\section{Result and conventions}

Ensemble density functional perturbation theory (DFPT) gives the second-order change of the free energy of an electron system with fractional occupations. This page derives a functional $F^{(2)}$ that is stationary in two kinds of first-order variables: orbital changes $\psi^{(1)}_n$ that point out of a chosen active space, and a matrix $\rho^{(1)}_{mn}$ inside it.

The conventions are as follows.
\begin{itemize}
\item The one-particle space has finite dimension and is spanned by spin orbitals, so each occupation lies between 0 and 1.
\item A superscript $(k)$ marks the coefficient of $\lambda^k$. Hence $F^{(2)}=\tfrac12\,d^2F/d\lambda^2$ at $\lambda=0$.
\item The temperature $T>0$ and the mean electron number $N$ are fixed.
\item Indices $m,n$ run over the $M$ active levels, and sums over them are unrestricted unless a condition is written.
\end{itemize}

\section{Premises}

The state is described by a Hermitian one-particle density operator $\gamma$ with $\mathrm{Tr}\,\gamma=N$. Its free energy is
\begin{equation}
F[\gamma;\lambda]=\mathrm{Tr}\,\gamma(h+\lambda v)+E_{\rm int}[\gamma]+\mathrm{Tr}\,g(\gamma),
\label{eq:F}
\end{equation}
\begin{equation}
g(f)=k_BT\,[f\ln f+(1-f)\ln(1-f)],\qquad g(0)=0 .
\label{eq:g}
\end{equation}
The last term of (\ref{eq:F}) is $-TS$. The interaction functional $E_{\rm int}$ may depend on the density or on the full $\gamma$; it is taken to be twice continuously differentiable. Its expansion defines an effective potential $V$ and a symmetric kernel $K$:
\begin{equation}
E_{\rm int}[\gamma+\delta]=E_{\rm int}[\gamma]+\mathrm{Tr}\,V\delta+\tfrac12K[\delta,\delta]+\dots
\label{eq:K}
\end{equation}
We also write $K[\delta,\delta']=\mathrm{Tr}\,\delta'\,\mathcal K\delta$, where $\mathcal K\delta$ is the first-order potential produced by $\delta$.

The active space enters as a restriction on $\gamma$: at most $M$ orthonormal orbitals carry charge,
\begin{equation}
\gamma=\sum_{mn}|\varphi_m\rangle\rho_{mn}\langle\varphi_n| .
\label{eq:ansatz}
\end{equation}
The unperturbed $\gamma^{(0)}$ is a stationary point of $F$ within this class. We choose its orbitals $|n\rangle$ so that $\rho^{(0)}_{mn}=f_n\delta_{mn}$, with $0<f_n<1$.

\section{First-order variables}

Let the active subspace move smoothly with $\lambda$, and let $P(\lambda)$ be its projector. With $S_{mn}=\langle m|P(\lambda)|n\rangle$, the orbitals $\varphi_n=\sum_kP|k\rangle(S^{-1/2})_{kn}$ are orthonormal, and their overlaps $\langle m|\varphi_n\rangle=(S^{1/2})_{mn}$ form a Hermitian matrix. Any remaining rotation among active orbitals is carried by $\rho$.

Expand $\varphi_n=|n\rangle+\lambda\psi^{(1)}_n+\lambda^2\psi^{(2)}_n+\dots$. Orthonormality at first order makes $\langle m|\psi^{(1)}_n\rangle$ anti-Hermitian. It is also Hermitian by construction, so it vanishes. At second order the same argument fixes the component along the active space:
\begin{equation}
\langle m|\psi^{(1)}_n\rangle=0,\qquad
\langle m|\psi^{(2)}_n\rangle=-\tfrac12\langle\psi^{(1)}_m|\psi^{(1)}_n\rangle .
\label{eq:gauge}
\end{equation}
Inserting the expansions into (\ref{eq:ansatz}) gives
\begin{equation}
\gamma^{(1)}=\sum_{mn}\rho^{(1)}_{mn}|m\rangle\langle n|
+\sum_nf_n\left(|\psi^{(1)}_n\rangle\langle n|+|n\rangle\langle\psi^{(1)}_n|\right).
\label{eq:gamma1}
\end{equation}
The second sum has no trace, so fixed $N$ requires $\sum_n\rho^{(1)}_{nn}=0$. Likewise $\sum_n\rho^{(2)}_{nn}=0$, because orthonormal orbitals give $\mathrm{Tr}\,\gamma=\mathrm{Tr}\,\rho$.

\section{The unperturbed state}

Let $H^{(0)}=h+V[\gamma^{(0)}]$, and let $\mu$ be the multiplier for the electron number. At $\lambda=0$ the first variation of $F-\mu N$ must vanish. Varying $\psi^{(1)}_n$ shows that $H^{(0)}$ has no elements between active and outside states, since $f_n>0$. Varying $\rho^{(1)}$ gives $\langle m|H^{(0)}|n\rangle=[\mu-g'(f_n)]\delta_{mn}$. Therefore
\begin{equation}
H^{(0)}|n\rangle=\varepsilon_n|n\rangle,\qquad
g'(f_n)=k_BT\ln\frac{f_n}{1-f_n}=\mu-\varepsilon_n .
\label{eq:zero}
\end{equation}
Solving for $f_n$ yields the Fermi--Dirac function
\begin{equation}
f_n=f(\varepsilon_n)=\frac{1}{e^{(\varepsilon_n-\mu)/k_BT}+1},\qquad
f'(\varepsilon_n)=-\frac{f_n(1-f_n)}{k_BT}.
\label{eq:FD}
\end{equation}

\section{Second-order expansion}

\subsection{Entropy}

The entropy depends on the eigenvalues of $\rho$ alone, because empty states contribute $g(0)=0$. For distinct $f_n$, perturbation theory for the matrix $\rho$ gives its eigenvalues:
\begin{equation}
p_n=f_n+\lambda\rho^{(1)}_{nn}+\lambda^2\Big[\rho^{(2)}_{nn}+\sum_{m\ne n}\frac{|\rho^{(1)}_{mn}|^2}{f_n-f_m}\Big]+\dots
\end{equation}
Insert this into $\sum_ng(p_n)$ and collect $\lambda^2$. The double sum is symmetrized by exchanging $m$ and $n$ and averaging:
\begin{equation}
[\mathrm{Tr}\,g(\rho)]^{(2)}=\sum_ng'(f_n)\rho^{(2)}_{nn}
+\tfrac12\sum_ng''(f_n)|\rho^{(1)}_{nn}|^2
+\tfrac12\sum_{m\neq n}\frac{g'(f_m)-g'(f_n)}{f_m-f_n}|\rho^{(1)}_{mn}|^2 .
\label{eq:trg}
\end{equation}
From (\ref{eq:zero}), $g'(f_m)-g'(f_n)=-(\varepsilon_m-\varepsilon_n)$, and differentiating gives $g''(f_n)=-1/f'(\varepsilon_n)$. Both coefficients are therefore contained in
\begin{equation}
w_{mn}=-\frac{\varepsilon_m-\varepsilon_n}{f_m-f_n},\qquad w_{nn}=-\frac1{f'(\varepsilon_n)} .
\label{eq:w}
\end{equation}
If two levels coincide, their off-diagonal coefficient is the limit $-1/f'(\varepsilon_n)$. This follows by continuity, since $\mathrm{Tr}\,g(\rho)$ is a smooth function of $\rho$ for eigenvalues strictly between 0 and 1.

\subsection{Energy}

The operator $\gamma^{(2)}$ enters the energy through $\mathrm{Tr}\,H^{(0)}\gamma^{(2)}$. Terms containing both $\rho^{(1)}$ and $\psi^{(1)}$ vanish there, because $H^{(0)}$ does not connect active and outside states. Terms with $\psi^{(2)}_n$ are evaluated with (\ref{eq:gauge}):
\begin{equation}
f_n\left(\langle n|H^{(0)}|\psi^{(2)}_n\rangle+{\rm c.c.}\right)=-f_n\varepsilon_n\langle\psi^{(1)}_n|\psi^{(1)}_n\rangle .
\end{equation}
Adding the term quadratic in $\psi^{(1)}_n$ gives
\begin{equation}
\mathrm{Tr}\,H^{(0)}\gamma^{(2)}=\sum_n\varepsilon_n\rho^{(2)}_{nn}
+\sum_nf_n\langle\psi^{(1)}_n|H^{(0)}-\varepsilon_n|\psi^{(1)}_n\rangle .
\label{eq:band}
\end{equation}

\subsection{Assembly}

The terms in $\rho^{(2)}$ from (\ref{eq:trg}) and (\ref{eq:band}) add to $\sum_n[\varepsilon_n+g'(f_n)]\rho^{(2)}_{nn}=\mu\sum_n\rho^{(2)}_{nn}=0$. No second-order variable survives, and
\begin{equation}
\begin{aligned}
F^{(2)}[\psi^{(1)},\rho^{(1)}]={}&\sum_nf_n\langle\psi^{(1)}_n|H^{(0)}-\varepsilon_n|\psi^{(1)}_n\rangle
+\mathrm{Tr}\,v\gamma^{(1)}+\tfrac12K[\gamma^{(1)},\gamma^{(1)}]\\
&-\tfrac12\sum_{mn}|\rho^{(1)}_{mn}|^2\,\frac{\varepsilon_m-\varepsilon_n}{f_m-f_n}.
\end{aligned}
\label{eq:F2}
\end{equation}
For $m=n$ and for coinciding levels the quotient means $1/f'(\varepsilon_n)$. The last term is the second-order change of $-TS$ at fixed $\rho^{(2)}=0$.

\section{Stationarity}

Define the self-consistent first-order Hamiltonian
\begin{equation}
H^{(1)}=v+\mathcal K\gamma^{(1)} .
\label{eq:H1}
\end{equation}
The perturbation and kernel terms of (\ref{eq:F2}) together vary by $\mathrm{Tr}\,H^{(1)}\delta\gamma^{(1)}$, because $K$ is symmetric.

First vary $\psi^{(1)}_n$ within the outside space, whose projector is $Q$. The variation is $2\,\mathrm{Re}\sum_nf_n\langle\delta\psi_n|(H^{(0)}-\varepsilon_n)\psi^{(1)}_n+H^{(1)}n\rangle$. Since $f_n>0$, it vanishes when
\begin{equation}
Q(H^{(0)}-\varepsilon_n)Q\,|\psi^{(1)}_n\rangle=-QH^{(1)}|n\rangle .
\label{eq:stern}
\end{equation}
This is the Sternheimer equation. We take outside levels to be distinct from active ones, so it can be inverted for given $H^{(1)}$.

Next vary $\rho^{(1)}$, with a multiplier $\mu^{(1)}$ for its trace:
\begin{equation}
\sum_{mn}\left[H^{(1)}_{nm}+w_{mn}\rho^{(1)}_{nm}-\mu^{(1)}\delta_{mn}\right]\delta\rho_{mn}=0 .
\end{equation}
Each bracket must vanish. With (\ref{eq:w}) this gives the response inside the active space:
\begin{equation}
\rho^{(1)}_{mn}=\frac{f_m-f_n}{\varepsilon_m-\varepsilon_n}\left(H^{(1)}_{mn}-\mu^{(1)}\delta_{mn}\right),
\qquad
\mu^{(1)}=\frac{\sum_nf'(\varepsilon_n)H^{(1)}_{nn}}{\sum_nf'(\varepsilon_n)} .
\label{eq:rho1}
\end{equation}
The second formula follows from zero trace. If $\mu$ is held fixed instead of $N$, the functional to expand is $F-\mu N$, the trace condition is dropped, and $\mu^{(1)}=0$.

\subsection{Value at the stationary point}

Write (\ref{eq:F2}) as $L+\mathcal Q$, where $L=\mathrm{Tr}\,v\gamma^{(1)}$ is linear and $\mathcal Q$ collects the quadratic terms. Scaling all first-order variables by a real factor $s$ is an allowed variation and gives $sL+s^2\mathcal Q$. Its derivative vanishes at $s=1$, so $L+2\mathcal Q=0$ and
\begin{equation}
F^{(2)}_{\rm stat}=\tfrac12\,\mathrm{Tr}\,v\gamma^{(1)} .
\label{eq:value}
\end{equation}

This value is the second-order free energy of the relaxed system. To see this, collect the independent parameters of $\gamma$ in a vector $x$, with $x=0$ at $\gamma^{(0)}$. If $\mathcal Q$ is nonsingular, the implicit function theorem gives a smooth branch of stationary points $x(\lambda)$. The first-order part of $\partial F/\partial x=0$ is a linear equation for $x^{(1)}$, and it is the same equation that makes $F^{(2)}$ stationary.

\section{When the stationary point is a minimum}

Let $\delta$ denote an allowed deviation of the first-order variables from the stationary solution, and $\delta\gamma$ the resulting change of $\gamma^{(1)}$. Linear terms cancel, so
\begin{equation}
F^{(2)}-F^{(2)}_{\rm stat}=\sum_nf_n\langle\delta\psi_n|H^{(0)}-\varepsilon_n|\delta\psi_n\rangle
+\tfrac12\sum_{mn}w_{mn}|\delta\rho_{mn}|^2+\tfrac12K[\delta\gamma,\delta\gamma].
\label{eq:error}
\end{equation}
The error in $F^{(2)}$ is quadratic in the error of the trial response. The stationary point is a strict minimum if and only if the right-hand side is positive for every nonzero allowed deviation. Three conditions together are sufficient:
\begin{enumerate}
\item Outside levels lie above all active levels. The first sum is then positive unless every $\delta\psi_n$ vanishes.
\item The occupation function decreases strictly with energy. Then every $w_{mn}$ is positive.
\item The kernel is positive semidefinite, $K[\delta\gamma,\delta\gamma]\ge0$.
\end{enumerate}
The Fermi--Dirac function satisfies the second condition. In fact $g''(f)=k_BT/[f(1-f)]\ge4k_BT$, and $w_{mn}$ is a value of $g''$ between $f_m$ and $f_n$ by the mean value theorem, so $w_{mn}\ge4k_BT$.

\subsection{A non-monotonic occupation function}

Suppose another smearing assigns to each level its own smooth entropy branch $g_n$, with $g_n'(f_n)=\mu-\varepsilon_n$. For distinct occupations the off-diagonal part of (\ref{eq:trg}) used these first derivatives, so $w_{mn}$ keeps its form. If the higher of two levels has the larger occupation, then $w_{mn}<0$. For $K=0$, varying this one off-diagonal element and its conjugate changes $F^{(2)}$ by $w_{mn}|\delta\rho_{mn}|^2<0$. The solution is then stationary but not a minimum.

\subsection{An attractive kernel}

Take two active levels at $\mp t$ with $t>0$, $\mu=0$, Fermi--Dirac occupations, and no outside states. Let the kernel be $K[\delta,\delta]=U(\mathrm{Tr}\,Z\delta)^2$, where $Z$ has the elements $Z_{12}=Z_{21}=1$ and $Z_{11}=Z_{22}=0$. For a real deviation $\delta\rho_{12}=\delta\rho_{21}=r$,
\begin{equation}
F^{(2)}-F^{(2)}_{\rm stat}=2r^2\left[\frac{t}{f_1-f_2}+U\right],\qquad f_1-f_2=\tanh\frac{t}{2k_BT}.
\label{eq:stab}
\end{equation}
The minimum is lost when $U<-t/\tanh(t/2k_BT)$, although $f$ is monotonic. A weaker attraction leaves this direction stable, so a positive semidefinite kernel is sufficient but not necessary.

\section{Changing the size of the active space}

Move one outside level $p$ into the active space. Compare the elements of $\gamma^{(1)}$ before and after at the same $H^{(0)}$, $H^{(1)}$, $\mu$ and $\mu^{(1)}$. Here $n$ is an old active level and $q$ a level that stays outside.
\begin{itemize}
\item Elements between two old active levels do not change.
\item The element $pn$ was $f_n\langle p|\psi^{(1)}_n\rangle=-f_nH^{(1)}_{pn}/(\varepsilon_p-\varepsilon_n)$. It becomes $(f_p-f_n)H^{(1)}_{pn}/(\varepsilon_p-\varepsilon_n)$.
\item The element $pp$ was zero and becomes $-f_p(1-f_p)(H^{(1)}_{pp}-\mu^{(1)})/k_BT$.
\item The element $qp$ was zero and becomes $-f_pH^{(1)}_{qp}/(\varepsilon_q-\varepsilon_p)$, for $\varepsilon_q\ne\varepsilon_p$.
\end{itemize}
Every change carries the factor $f_p$. In the limit $f_p\to0$ the added level also contributes nothing to $\gamma^{(0)}$ or to the sums that fix $\mu^{(1)}$. Both active spaces then have the same $H^{(0)}$ and the same linear equations for $\gamma^{(1)}$. If these equations are nonsingular, the response and, by (\ref{eq:value}), the second-order free energy are independent of the active-space size.

The functional itself shows the same matching. For $f_p\to0$ put $\rho^{(1)}_{pn}=f_nc$ with $c=\langle p|\psi^{(1)}_n\rangle$. The entropy term of this pair becomes $w_{pn}|\rho^{(1)}_{pn}|^2=f_n|c|^2(\varepsilon_p-\varepsilon_n)$, which is the orbital term it replaces.

The condition matters for Fermi--Dirac occupations: they are positive at every finite energy when $T>0$, so the independence holds as a limit of vanishing outside occupation.

\section{Illustration: two coupled defect sites}

Consider a model of two coupled defect sites in a gate oxide. They share one spinless electron on average, $N=1$, at $T=$ 300 K. In the site basis let $Z=\mathrm{diag}(1,-1)$, and let $X$ have off-diagonal elements 1 and zero diagonal. The model is
\begin{equation}
h=dZ-tX,\qquad v=wZ,\qquad E_{\rm int}=\tfrac12Uq^2,\qquad q=\mathrm{Tr}\,Z\gamma .
\end{equation}
The assumed parameters are a detuning $d=$ 15 meV, a coupling $t=$ 20 meV, an interaction $U=$ 30 meV and a bias amplitude $w=$ 5 meV. Both levels are active, so there is no $\psi^{(1)}$.

\subsection{Unperturbed levels}

The effective Hamiltonian is $H^{(0)}=bZ-tX$ with $b=d+Uq$. Its levels are $\varepsilon_{1,2}=\mp E$ with $E=\sqrt{t^2+b^2}$. Since $N=1$ and the levels are symmetric about zero, $\mu=0$ and $f_2=1-f_1$. Self-consistency requires
\begin{equation}
q=-\frac bE\tanh\frac{E}{2k_BT}.
\label{eq:scf}
\end{equation}
The solution is $q=$ −0.177, with $E=$ 22.2 meV, $f_1=$ 0.703 and $f_2=$ 0.297.

\subsection{Response}

With suitable real phases the eigenbasis elements are $Z_{11}=-b/E$, $Z_{22}=b/E$ and $Z_{12}=t/E$. The perturbation is $H^{(1)}=(w+Uq^{(1)})Z$. Because $f'(\varepsilon_1)=f'(\varepsilon_2)$ and $Z$ is traceless, $\mu^{(1)}=0$. Equation (\ref{eq:rho1}) gives
\begin{equation}
\rho^{(1)}_{11}=-\rho^{(1)}_{22}=\frac{f_1f_2}{k_BT}\frac bE(w+Uq^{(1)}),\qquad
\rho^{(1)}_{12}=-\frac{f_1-f_2}{2E}\frac tE(w+Uq^{(1)}).
\end{equation}
Taking the trace with $Z$ yields $q^{(1)}=\chi_0(w+Uq^{(1)})$, hence
\begin{equation}
\chi_0=-\frac{t^2}{E^3}(f_1-f_2)-\frac{2b^2f_1f_2}{E^2k_BT},\qquad
q^{(1)}=\frac{\chi_0w}{1-U\chi_0}.
\end{equation}
The values are $q^{(1)}=$ −0.0581, $\rho^{(1)}_{11}=$ 0.0115 and $\rho^{(1)}_{12}=$ −0.0267. The functional (\ref{eq:F2}) then has these contributions:

\begin{tabular}{lr}
Term & Value (meV)\\
\hline
$\mathrm{Tr}\,v\gamma^{(1)}=wq^{(1)}$ & −0.2905\\
$\tfrac12U(q^{(1)})^2$ & 0.05063\\
Entropy term & 0.09462\\
\hline
$F^{(2)}$ & −0.1452
\end{tabular}

The total equals $\tfrac12wq^{(1)}$, as (\ref{eq:value}) requires.

\subsection{Checks}

The relaxed free energy can be computed without response theory. At finite $\lambda$, replace $d$ by $d+\lambda w$ in (\ref{eq:scf}) and call the solutions $q_\lambda$ and $E_\lambda$. Since $\mathrm{Tr}\,\gamma H$ counts the interaction as $Uq_\lambda^2$, half of it must be subtracted. Adding the entropy of occupations $f_1$ and $1-f_1$ gives
\begin{equation}
F(\lambda)=-2k_BT\ln\left[2\cosh\frac{E_\lambda}{2k_BT}\right]-\tfrac12Uq_\lambda^2 .
\end{equation}
The second difference $[F(\lambda)-2F(0)+F(-\lambda)]/(2\lambda^2)$ at $\lambda=$ 0.01 is −0.1452 meV, in agreement with the table.

Here $U>0$ and $f$ decreases, so the stationary point is a minimum. Multiplying every $\rho^{(1)}_{mn}$ by $1+\eta$ with $\eta=$ 0.1 raises $F^{(2)}$ by a fraction 0.0100 of its magnitude, which is $\eta^2$.

The functional (\ref{eq:F2}) is compared with the half-trace $\tfrac12\mathrm{Tr}\,v\gamma^{(1)}$ of (\ref{eq:value}) for the same trial response, scaled by $1+\eta$, at $T=$ 300 K with $d=$ 15 meV, $t=$ 20 meV, $U=$ 30 meV and $w=$ 5 meV. Both give the stationary value at $\eta=0$, but the functional has its minimum there, while the half-trace crosses that value with a finite slope. An error in the response therefore enters the half-trace at first order and the functional only at second order.

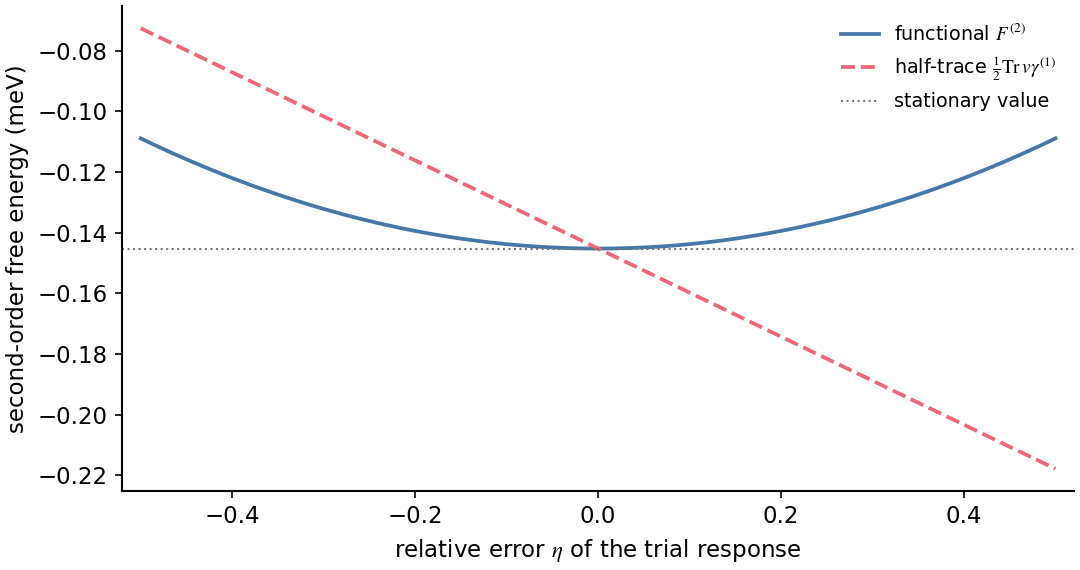

Finally, treat level 2 as an outside state at the same $H^{(0)}$ and $H^{(1)}$. The mixed element is then multiplied by $f_1/(f_1-f_2)=$ 1.73. The occupation $f_2$ is not small in this model, and both levels belong in the active space.